# Wannier–Stark ladder in a 10-well superlattice: limits and scaling

## Model and dimensionless groups

Premises: one miniband, nearest-neighbour coupling, identical wells $m=1,\dots,N$ at $x=md$, hard ends. The field $F$ points along $+x$, so an electron (charge $-e$) gains potential energy $eFx$. Put $f=eFd$, $M=N+1$ and $t=\Delta/4$, where $\Delta$ is the full miniband width and $E_1$ its average at zero field:

$$(E_1+mf-E)\,c_m=t\,(c_{m+1}+c_{m-1}),\qquad c_0=c_M=0 .$$

Energies enter as $E-E_1$, $f$ and $\Delta$. Hence $(E-E_1)/f$ and all lengths over $d$ depend on two groups, besides the level index:

$$z=\frac{\Delta}{2eFd}=\frac{2t}{f},\qquad N .$$

Levels are written $\mathcal E_n$, $n=1,\dots,N$, in ascending order. Reversing the chain and alternating the signs of $c_m$ inverts the spectrum about its centre:
$$\mathcal E_n+\mathcal E_{M-n}=2E_1+Mf .$$
The lower half therefore fixes the upper half.

## Infinite ladder

The recurrence $J_{q-1}(z)+J_{q+1}(z)=(2q/z)J_q(z)$ solves the equation without ends:

$$\mathcal E_n=E_1+neFd,\qquad c_m=J_{m-n}(z).$$

- **Spread.** Square $qJ_q=(z/2)(J_{q-1}+J_{q+1})$ and sum, using $\sum_q J_qJ_{q+p}=\delta_{p0}$. This gives $\sum_q q^2J_q^2=z^2/2$, so the rms spread is $zd/\sqrt2=\Delta/(2\sqrt2\,eF)$.
- **Classical extent.** The local band contains $\mathcal E_n$ where $|m-n|\le z$, a length $2zd=\Delta/(eF)$.
- **Small $z$.** $J_0^2\simeq1-z^2/2$; each neighbour holds $z^2/4$.

## Strong field: edge corrections

Keep the lower end alone. The solution decaying at large $m$ is $J_{m-\nu}(z)$ with $\nu=(E-E_1)/f$, and $c_0=0$ requires

$$J_{-\nu}(z)=0 .$$

Set $\nu=n-\delta$. For small $z$ two terms of the power series balance:

$$(-1)^{n-1}(n-1)!\,\delta\left(\frac z2\right)^{-n}+\frac{(-1)^n}{n!}\left(\frac z2\right)^{n}=0 ,$$

$$\mathcal E_n\simeq E_1+nf-\frac{f\,(z/2)^{2n}}{n!\,(n-1)!}\qquad(n\le N/2).$$

The upper end enters at order $2(M-n)$ in $t$, which is higher than $2n$ here. The lowest level shifts by $-t^2/f$.

## Weak field: box states

At $f=0$ the levels are $E_1-2t\cos\theta_k$, with $\theta_k=k\pi/M$ and $c_m=\sqrt{2/M}\,\sin m\theta_k$. Reflection symmetry makes the first-order shift $Mf/2$.

For second order, let $A=\sum_m(|m+1\rangle\langle m|+\text{h.c.})$ and $X=\sum_m m|m\rangle\langle m|$. Then $[A,[A,X]]=2|N\rangle\langle N|-2|1\rangle\langle1|$: the ends alone contribute. For $k-j$ odd,

$$X_{kj}=-\frac2M\,\frac{\sin\theta_k\sin\theta_j}{(\cos\theta_k-\cos\theta_j)^2},$$

and for $k-j$ even, $k\ne j$, it vanishes. Thus

$$\mathcal E_1\simeq E_1+\frac{Mf}2-2t\cos\theta_1-C_N\frac{f^2}{t},\qquad
C_N=\frac2{M^2}\sum_{j\ \text{even}}^{j\le N}\frac{\sin^2\theta_1\sin^2\theta_j}{(\cos\theta_1-\cos\theta_j)^5}.$$

For large $N$, $C_N\to(15-\pi^2)M^4/(48\pi^4)$. For $N=10$, $C_N=$ 16.6.

## Between: triangular well at the lower end

Let $\ell=(t/f)^{1/3}$ and $1\ll\ell\ll M$. A slowly varying $c(m)$ obeys $-tc''+fmc=\varepsilon c$, where $\varepsilon=E-E_1+2t$. With $c(0)=0$, $c=\mathrm{Ai}(m/\ell-a_1)$ and $\varepsilon=a_1t^{1/3}f^{2/3}$, where $-a_1$ is the first Airy zero, $a_1=$ 2.338.

The next lattice term is $-(t/12)c''''$. Its mean is $-\langle(\varepsilon-fm)^2\rangle/(12t)$, and the Airy integral $\langle(\varepsilon-fm)^2\rangle=\varepsilon^2/5$ gives

$$\mathcal E_1\simeq E_1-\frac\Delta2+\varepsilon-\frac{\varepsilon^2}{60t}.$$

## Crossovers

1. **Box to triangular well.** Define it by $f|X_{12}|=\mathcal E_2-\mathcal E_1$ with zero-field levels:
$$f_a=tM\frac{(\cos\theta_1-\cos\theta_2)^3}{\sin\theta_1\sin\theta_2}\to\frac{27\pi^4t}{16M^3}\quad(N\to\infty).$$
2. **Central ladder.** The classical extent around well $n$ stops short of the nearer end when $z<p=\min(n,M-n)$, or $f>\Delta/(2p)$. For even $N$ the central pair meets this first, at $f_b=\Delta/N$.
3. **Whole ladder.** The end wells, $p=1$, follow at $f_c=\Delta/2$, independent of $N$.

## Numbers for ten wells

Model of a GaAs superlattice: $N=10$, assumed period $d=$ 9 nm and assumed miniband width $\Delta=$ 20 meV. The crossover fields are 0.663, 2.22 and 11.1 kV/cm.

Energies below are in meV, with $E_1=0$. "Matrix" means diagonalisation of the $10\times10$ problem.

| $F$ (kV/cm) | $f$ | $z$ | $\mathcal E_1$, matrix | $\mathcal E_1$, formula | $\mathcal E_6-\mathcal E_5$, matrix |
|---|---|---|---|---|---|
| 0.2 | 0.18 | 55.6 | -8.71 | -8.71 (box) | 2.84 |
| 1 | 0.90 | 11.1 | -6.32 | -6.32 (triangular) | 2.74 |
| 5 | 4.50 | 2.22 | 0.53 | 0.53 ($J_{-\nu}=0$) | 4.51 |
| 20 | 18.00 | 0.556 | 16.66 | 16.61 (edge) | 18.00 |

At 5 kV/cm the infinite-ladder state has classical extent 40.0 nm and rms spread 14.1 nm. At 20 kV/cm the leading edge shift is −1.39 meV for $n=1$ and −1.7 × 10⁻⁸ meV for $n=5$: the factor $(z/2)^{2n}/[n!(n-1)!]$ confines the correction to the ends.

The central spacing $\mathcal E_6-\mathcal E_5$ is nearly constant at weak field and then joins the ladder value $eFd$, while the end spacing $\mathcal E_2-\mathcal E_1$ starts smaller and approaches $eFd$ from above only at much higher field. Both spacings come from matrix diagonalisation and are plotted against $F$ for $N=$ 10, $d=$ 9 nm and $\Delta=$ 20 meV, with vertical lines at the three crossover fields.

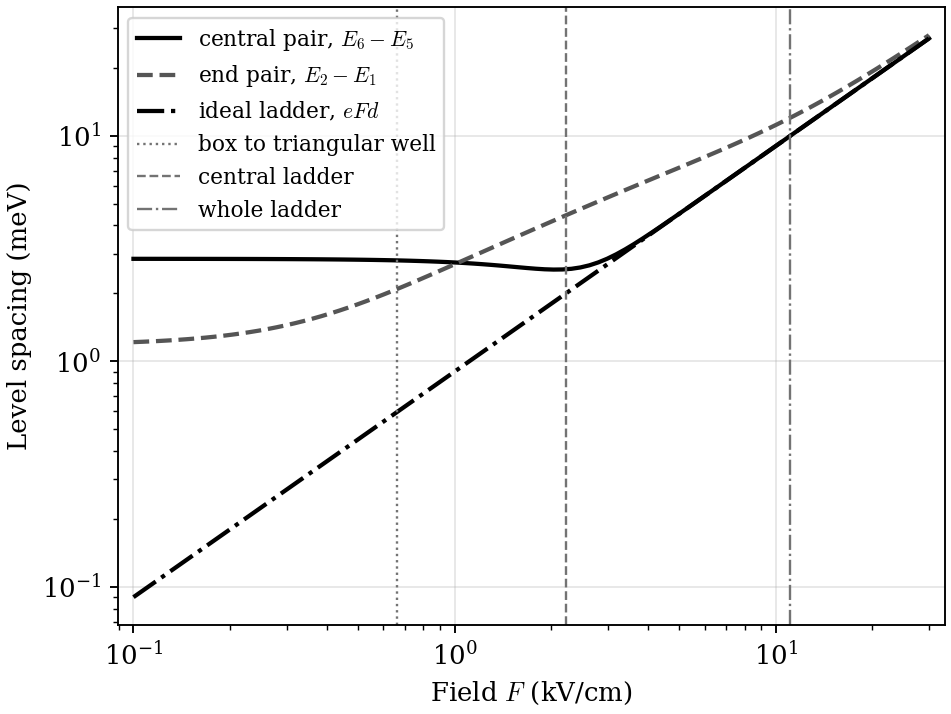

